# Ring size from a row of triangles

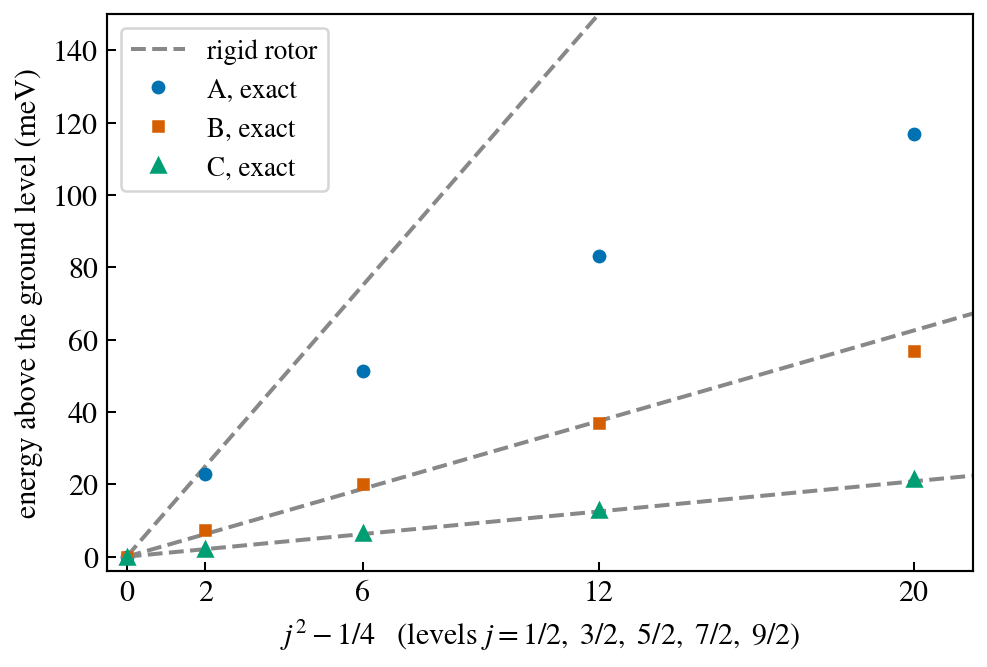

Three model molecules, solved numerically; the parameters are invented. In each, two electronic states of equal energy are coupled to a pair of equal vibrations with a quantum of 50 meV. The distortion can travel round a circular valley, and $j$ counts its angular momentum. I want the valley's radius $k$ (dimensionless) for C.

The green triangles keep to a straight line. That is what a rotor of fixed radius does:

$$E=\frac{50\ \text{meV}}{2k^2}\left(j^2-\tfrac14\right)$$

At the last triangle the bracket is 20, so $k^2=500\ \text{meV}/E$. Reading $E$ off the axis, I get $k^2$ between 23 and 24, so $k\approx4.8$. The valley lies $k^2/2$ quanta below the undistorted shape: nearly 0.6 eV. A reading of about 21 meV has given me a depth nearly thirty times larger.

But the blue circles bend over. Does the ring stretch as it turns? Rotation pushes outwards with $j^2/r^3$, and the spring pulls back with $r-k$.

**C, last level** ($j^2=20.25$): the stretch is about $20.25/4.8^3\approx0.18$, only 4% of the radius. Straight line explained.

**A, last level:** the first step up, about 23 meV, gives $k\approx1.5$. Push and pull then balance near $r=2.6$, so the ring has grown by some 70%. Energy in quanta:

- rotation: $20.25/(2\times2.6^2)\approx1.50$
- stretched spring: $1.1^2/2\approx0.61$

Together that is 2.1 quanta, or 105 meV, less about 3 meV for the rotation already present in the ground level: 102 meV. A rigid ring would need ten times the first step, about 230 meV. The last blue circle sits at about 117 meV, so stretching is easily strong enough to cause the bend; my simple sum even overdoes it a little.

So the slope gives me the radius, and the straightness tells me I may trust it. For A, I'd have to use the lowest step, and even then only as a rough guide.